OHNISHI NUMBER AND ITS COPOLYMER MIXING RULE

Claim. Let ions remove those carbon atoms of a polymer that do not leave with an oxygen atom, and let this removal set the pace of etching. Then the thickness etch rate is proportional to the Ohnishi number

  Ω = N/(NC − NO).

For a copolymer with mole fractions xᵢ of its repeat units,

  Ω = Σ xᵢNᵢ / Σ xᵢ(NCᵢ − NOᵢ).

Numerator and denominator are averaged separately, and the division comes last.

1. CONVENTIONS

N: number of all atoms in one repeat unit, hydrogen included.
NC, NO: numbers of carbon and oxygen atoms in that unit. Each is a single symbol, not a product.
u = NC − NO: unpaired carbon atoms per repeat unit.
xᵢ: mole fraction of repeat units of type i, with Σ xᵢ = 1. It counts units, not mass or volume.
J: ions arriving per area and time.
Y: unpaired carbon atoms removed per arriving ion.
n: atoms of all kinds per volume of unaltered film.
v: etch rate, as thickness of unaltered film consumed per time.

A bar denotes a mole-weighted mean: N̄ = Σ xᵢNᵢ, ū = Σ xᵢuᵢ.

2. PREMISES

P1. The film consists of repeat units containing C, H and O. End groups, solvent and additives are left out of the model.

P2. Every oxygen atom leaves together with one carbon atom, as CO. This removal needs no share of the yield Y.

P3. Every other carbon atom is removed by ions, at the rate YJ per area. Hydrogen leaves without limiting the process.

P4. Etching is steady. Between the vacuum and the unaltered film lies an altered layer whose content of each element, per area, is constant in time.

P5. Films to be compared have the same Y, J and n.

P6. The film is uniform in composition on the scale of the altered layer, and the mean number of unpaired carbon atoms is positive.

P1 to P4 and P6 give the rate of removal. P5 turns a comparison of rates into a comparison of Ohnishi numbers.

3. ATOM BALANCE FOR A HOMOPOLYMER

Let r be the number of repeat units that enter the altered layer from below, per area and time. Let F be the number of CO molecules that leave, per area and time.

Oxygen. The supply is r·NO. By P2 each oxygen atom leaves in one CO molecule, so the loss is F. By P4 supply equals loss:

  r·NO = F.  (1)

Carbon. The supply is r·NC. The loss has two parts, F by P2 and YJ by P3. By P4:

  r·NC = F + YJ.  (2)

Subtract (1) from (2). The unknown F drops out:

  r(NC − NO) = YJ.

Since u > 0 by P6, division is allowed:

  r = YJ/(NC − NO) = YJ/u.  (3)

Hydrogen. Its supply r·NH must also equal its loss. By P3 this loss adjusts to the supply, so the hydrogen balance places no further condition on r.

Consequence. Counted in repeat units, the rate is inversely proportional to u. The total number N has not yet entered.

4. FROM REPEAT UNITS TO THICKNESS

One repeat unit has N atoms. The unaltered film has n atoms per volume. Hence one unit occupies the volume

  V = N/n.  (4)

In a time dt the front consumes a thickness v dt, which is a volume v dt per area. The same volume is r dt repeat units per area times V. Therefore

  v = rV.  (5)

Insert (3) and (4):

  v = (YJ/n) · N/(NC − NO) = KΩ,  K = YJ/n.  (6)

By P5 the prefactor K is common to the films compared, so

  v₁/v₂ = Ω₁/Ω₂.  (7)

This is the Ohnishi scaling. N stands in the numerator because it measures the volume of a unit at fixed atomic density. The difference NC − NO stands in the denominator because it counts the ion-limited removals that the unit demands.

Units. YJ has the unit cm⁻² s⁻¹ and n has the unit cm⁻³, so K has the unit cm s⁻¹. Ω is a pure number.

If n differs between two films while Y and J are shared, (6) gives instead

  v₁/v₂ = (Ω₁/Ω₂)(n₂/n₁).

Equal atomic density is thus a premise of (7), and the atom balance alone does not supply it.

5. COPOLYMER

Take r as the number of repeat units of all types that enter the altered layer per area and time. By P6 a fraction xᵢ of them is of type i. Type i supplies rxᵢNOᵢ oxygen atoms and rxᵢNCᵢ carbon atoms. Ions and CO molecules draw on the common stock of the layer, so the balances are written for the sums:

  r Σ xᵢNOᵢ = F,  (8)
  r Σ xᵢNCᵢ = F + YJ.  (9)

Subtract (8) from (9):

  r Σ xᵢ(NCᵢ − NOᵢ) = YJ,  so  r = YJ/ū.  (10)

The mean number of atoms per entering unit is N̄. At atomic density n its mean volume is N̄/n. With (5), applied to this mean volume,

  v = (YJ/n) · N̄/ū.  (11)

Comparison with v = KΩ gives the mixing rule:

  Ω = N̄/ū = Σ xᵢNᵢ / Σ xᵢ(NCᵢ − NOᵢ).  (12)

The order of the units along the chain has not entered. Under P6 a random copolymer, an alternating one of the same composition and a uniform blend have the same Ω.

Checks. For a single component, x₁ = 1 and (12) returns N₁/u₁. If all types have the same N and the same u, (12) returns their common Ohnishi number.

6. THE SAME RULE AS A WEIGHTED MEAN

From here on each uᵢ is positive, so that each Ωᵢ = Nᵢ/uᵢ exists as a positive number.

Form A, arithmetic mean. Write Nᵢ = uᵢΩᵢ in the numerator of (12):

  Ω = Σ wᵢΩᵢ,  wᵢ = xᵢuᵢ/ū.  (13)

The weights are nonnegative and add up to 1. The weight of a component is its share of the unpaired carbon atoms. It follows that Ω lies between the smallest and the largest Ωᵢ.

Form B, harmonic mean. Let aᵢ = xᵢNᵢ/N̄ be the share of component i in all atoms. Invert (12) and write uᵢ = Nᵢ/Ωᵢ:

  1/Ω = ū/N̄ = Σ xᵢNᵢ/(N̄Ωᵢ) = Σ aᵢ/Ωᵢ.  (14)

Form B has a direct meaning for a stack. Let a film of thickness d be divided into homopolymer layers parallel to the surface. At equal n, the atom share aᵢ is also the thickness share. Let each layer etch at its own steady rate KΩᵢ. The times add:

  t = Σ aᵢd/(KΩᵢ) = d/(KΩ).  (15)

The stack and the uniform copolymer with the same overall composition and thickness therefore take the same time to clear. In both cases the ions must remove the same number of unpaired carbon atoms per area.

7. DEPARTURE FROM THE MOLE-WEIGHTED MEAN

Let Ω̄ = Σ xᵢΩᵢ. This is the mean that (12) must not be confused with. Subtract it from (13):

  Ω − Ω̄ = (Σ xᵢuᵢΩᵢ − ūΩ̄)/ū.

The bracket is the covariance of u and Ω over the units. To see this, expand

  Σ xᵢ(uᵢ − ū)(Ωᵢ − Ω̄) = Σ xᵢuᵢΩᵢ − Ω̄ū − ūΩ̄ + ūΩ̄ = Σ xᵢuᵢΩᵢ − ūΩ̄.

Hence

  Ω − Ω̄ = (1/ū) Σ xᵢ(uᵢ − ū)(Ωᵢ − Ω̄).  (16)

Two components. Let x be the mole fraction of type 1 and 1 − x that of type 2. Then

  u₁ − ū = (1 − x)(u₁ − u₂),  u₂ − ū = −x(u₁ − u₂),

and Ω₁ − Ω̄, Ω₂ − Ω̄ have the same form. The sum in (16) becomes

  [x(1 − x)² + (1 − x)x²](u₁ − u₂)(Ω₁ − Ω₂) = x(1 − x)(u₁ − u₂)(Ω₁ − Ω₂).

Therefore

  Ω − Ω̄ = x(1 − x)(u₁ − u₂)(Ω₁ − Ω₂)/[xu₁ + (1 − x)u₂].  (17)

For 0 < x < 1 the two means agree exactly when u₁ = u₂ or Ω₁ = Ω₂. If the type with more unpaired carbon atoms has the lower Ohnishi number, the product of differences is negative and the copolymer lies below the mole-weighted mean.

Composition of largest gap. Let Δ = u₁ − u₂ ≠ 0 and Ω₁ ≠ Ω₂. The x-dependence of (17) is

  g(x) = x(1 − x)/(u₂ + xΔ).

Set the numerator of its derivative to zero:

  (1 − 2x)(u₂ + xΔ) − x(1 − x)Δ = 0.

Expand and collect:

  Δx² + 2u₂x − u₂ = 0.

The roots are x = [−u₂ ± √(u₂² + Δu₂)]/Δ, and u₂² + Δu₂ = u₁u₂. With Δ = (√u₁ − √u₂)(√u₁ + √u₂), the upper sign gives

  x* = √u₂/(√u₁ + √u₂),  (18)

which lies between 0 and 1. The lower sign gives −√u₂/(√u₁ − √u₂), which is negative for u₁ > u₂ and exceeds 1 for u₁ < u₂. Since g vanishes at both ends and is positive between them, x* is its maximum.

At x* the denominator is u₂ + √u₂(√u₁ − √u₂) = √(u₁u₂), and x*(1 − x*) = √(u₁u₂)/(√u₁ + √u₂)². So g(x*) = 1/(√u₁ + √u₂)², and the gap there is

  (Ω − Ω̄)* = (Ω₁ − Ω₂)(√u₁ − √u₂)/(√u₁ + √u₂).  (19)

8. SLOPE AND INVERSE OF THE TWO-COMPONENT RULE

Differentiate (12) for two components by the quotient rule:

  dΩ/dx = [(N₁ − N₂)ū − (u₁ − u₂)N̄]/ū².

Insert ū = xu₁ + (1 − x)u₂ and N̄ = xN₁ + (1 − x)N₂. The terms in N₁u₁ and N₂u₂ cancel, as do the x-dependent cross terms. What remains is N₁u₂ − N₂u₁ = u₁u₂(Ω₁ − Ω₂):

  dΩ/dx = u₁u₂(Ω₁ − Ω₂)/ū².  (20)

The sign does not depend on x, so Ω changes monotonically with composition. At x = 0 the slope is (u₁/u₂)(Ω₁ − Ω₂). The mole-weighted mean has the slope Ω₁ − Ω₂. The first units of type 1 put into polymer 2 thus act u₁/u₂ times as strongly as that mean says.

Inverse problem. Let a value Ωₜ between Ω₁ and Ω₂ be required, with Ω₁ ≠ Ω₂. From (12), N̄ − Ωₜū = 0. With Nᵢ = uᵢΩᵢ this reads

  xu₁(Ω₁ − Ωₜ) + (1 − x)u₂(Ω₂ − Ωₜ) = 0.

Solve for x:

  x = u₂(Ω₂ − Ωₜ)/[u₂(Ω₂ − Ωₜ) + u₁(Ωₜ − Ω₁)].  (21)

Both terms in the denominator have the same sign, so 0 < x < 1. By monotonicity this composition is the one solution.

9. INDEPENDENCE OF THE CHOICE OF REPEAT UNIT

A repeat unit may be written twice as long without changing the polymer. A rate must not depend on that choice.

Write component 1 with doubled units. Then N₁ → 2N₁ and u₁ → 2u₁, while the amount of units falls from x₁ to x₁/2. The products x₁N₁ and x₁u₁ are unchanged. Renormalising the mole fractions multiplies numerator and denominator of (12) by the same factor. So Ω is unchanged.

The mole-weighted mean behaves differently. Doubling leaves Ω₁ itself unchanged, since 2N₁/(2u₁) = N₁/u₁, but the weight of component 1 drops. For two components the mean becomes

  Ω̄′ = [(x/2)Ω₁ + (1 − x)Ω₂]/(1 − x/2).  (22)

Subtraction gives

  Ω̄′ − Ω̄ = x(1 − x)(Ω₂ − Ω₁)/(2 − x).

For 0 < x < 1 and Ω₁ ≠ Ω₂ this is not zero. The mole-weighted mean assigns two values to one material and so cannot be its rate factor.

10. NUMERICAL ILLUSTRATION: POLYSTYRENE AND PMMA

Component 1 is polystyrene, repeat unit C₈H₈. Component 2 is poly(methyl methacrylate), PMMA, repeat unit C₅H₈O₂. The copolymer has the styrene mole fraction x = 0.5.

Counts and Ohnishi numbers:

  polystyrene: N₁ = 16, u₁ = 8, Ω₁ = 2
  PMMA: N₂ = 15, u₂ = 3, Ω₂ = 5

By (7) the model etches PMMA 2.50 times as fast as polystyrene.

Copolymer. The separate means are N̄ = 15.5 and ū = 5.50. By (12),

  Ω = 2.82.

The mole-weighted mean is Ω̄ = 3.50. The difference Ω − Ω̄ is −0.682, in agreement with (17). Its sign follows from the counts: styrene has more unpaired carbon atoms per unit and the lower Ohnishi number. If styrene is written as C₁₆H₁₆, (22) shifts the mole-weighted mean to 4, while (12) stays at 2.82.

By (18) and (19) the gap is largest in magnitude at x* = 0.380, where it is −0.721.

Rates. Assume an ion flux J = 3 × 10¹⁵ cm⁻² s⁻¹, a yield Y = 1 and a common atomic density n = 10²³ cm⁻³. These are model parameters, and the rates below belong to the model. Then K = 0.300 nm/s. Equation (6) gives these rates and the thickness removed in 60 s:

  polystyrene: 0.600 nm/s, 36 nm
  copolymer: 0.845 nm/s, 50.7 nm
  PMMA: 1.50 nm/s, 90 nm

Using Ω̄ for the copolymer would give 63 nm, an overestimate of the model's removal by 24.2 percent.

Inverse. Let the required value lie midway between the homopolymers, Ωₜ = 3.50. Equation (21) gives a styrene mole fraction x = 0.273. The mole-weighted mean would call for x = 1/2. The smaller fraction suffices because each styrene unit brings 8 unpaired carbon atoms into the film, against 3 for each methacrylate unit.

The mixing rule (12) is compared with the mole-weighted mean Ω̄ over all styrene mole fractions x, with the atom counts of polystyrene and PMMA held fixed. The two agree only at the homopolymers, and between them the mixing rule lies lower. It falls to the required value Ωₜ = 3.50 at x = 0.273, whereas the straight line of the mole-weighted mean gets there only at x = 1/2.

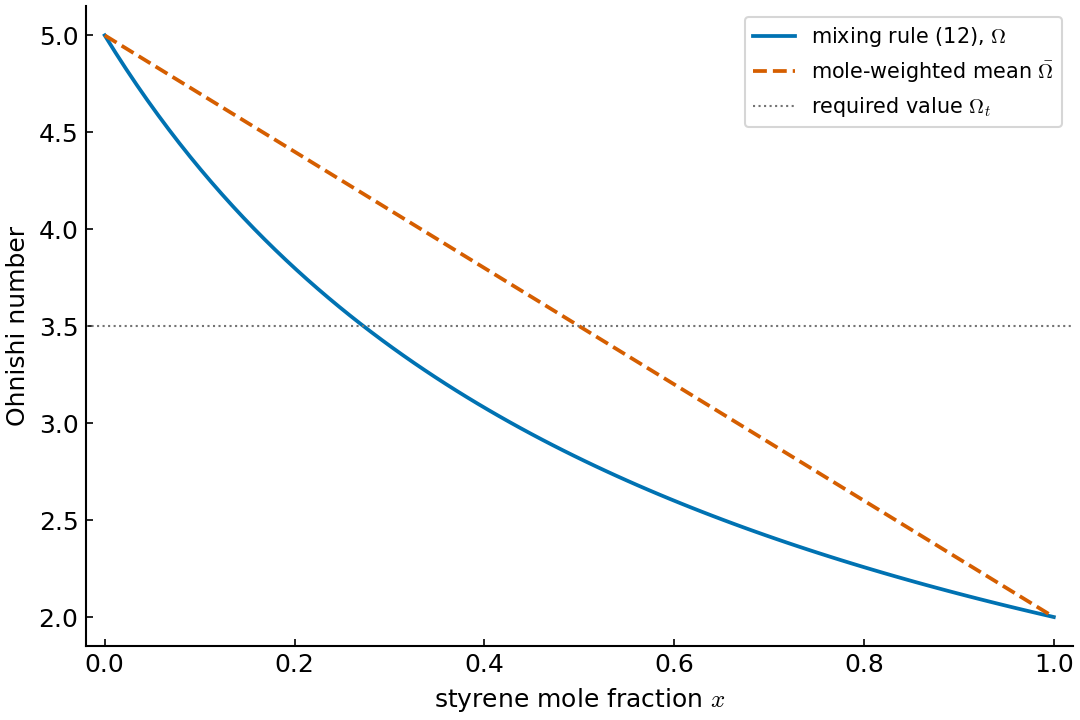

